# How far does a truncated coupling series hold?

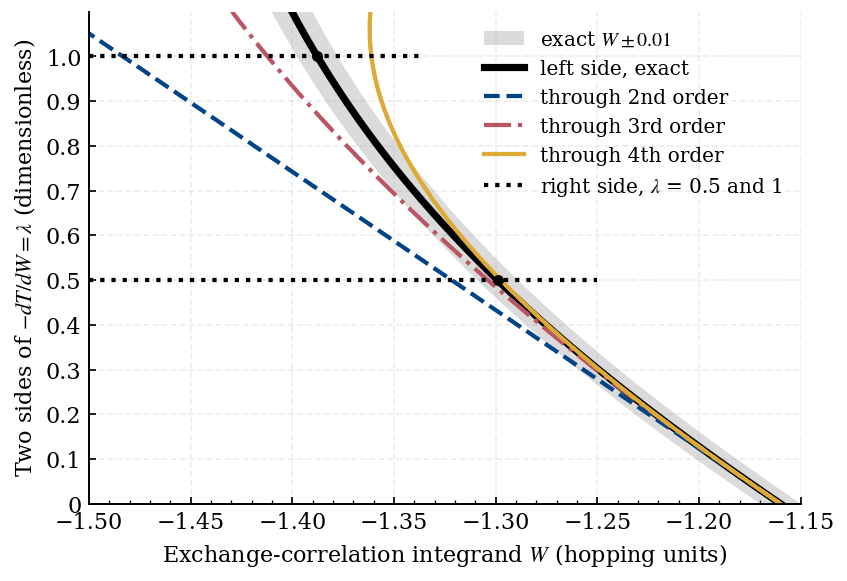

The system is a two-site model with two electrons, unit hopping, on-site repulsion 2 and site occupations held at 1.4 and 0.6. The coupling $\lambda$ scales the repulsion. $W$ is the repulsion expectation value minus the fixed Hartree energy, and $T$ is the lowest kinetic energy compatible with that $W$ and the fixed density. Minimising $T+\lambda W$ gives $-dT/dW=\lambda$, so a horizontal line at height $\lambda$ meets the black curve at the exact integrand $W_\lambda$.

The coloured curves are truncated series. An energy through order $n$ gives a $W_\lambda$ of degree $n-1$ in $\lambda$, which makes second order the straight line.

## Read errors sideways, ranges upwards

At fixed $\lambda$, the error in $W$ is the horizontal gap to the black curve. The grey band allows 0.01 hopping units either way, and the height at which a curve leaves it is that formula's range.

Start with the blue dashed line. At $\lambda=1$ its gap is about 0.095; at the lower dotted line it is roughly a quarter of that. Halving the coupling quarters the error, so a working rule is

$$|\delta W|\approx0.095\,\lambda^2,\qquad \lambda_{\max}\approx\sqrt{\frac{|\delta W|}{0.095}}.$$

For a tolerance of 0.01 this gives 0.32, close to the exit seen in the figure, at about 0.34. Doubling the tolerance extends the estimated range only to 0.46.

Now follow the dash-dotted curve to the left edge of the band and note the height. Fourth order leaves through the right edge just below 0.8. Compare the two steps: going from second to third order extends the range much more than going from third to fourth.

## Turn the gap into an energy error

The exchange-correlation energy is $\int_0^1W_\lambda\,d\lambda$. Its error is therefore the signed area between a coloured curve and the black one, from the bottom axis to the upper dotted line.

For second order, the quadratic rule gives an area of $0.095/3\approx0.032$. The exact correlation energy is $-0.131$, so the straight line makes it too negative by about a quarter.

At $\lambda=1$, third and fourth order miss by similar amounts on opposite sides. The area separates them: the yellow curve stays close to the black one over more of the path. Integrating the polynomials gives an energy 0.007 too low at third order and 0.005 too high at fourth.

Both energies thus meet a 0.01 tolerance at full coupling, although neither integrand does. For this model and tolerance, the straight line serves for $W_\lambda$ up to $\lambda\approx0.34$; for the energy at $\lambda=1$, third order is already enough.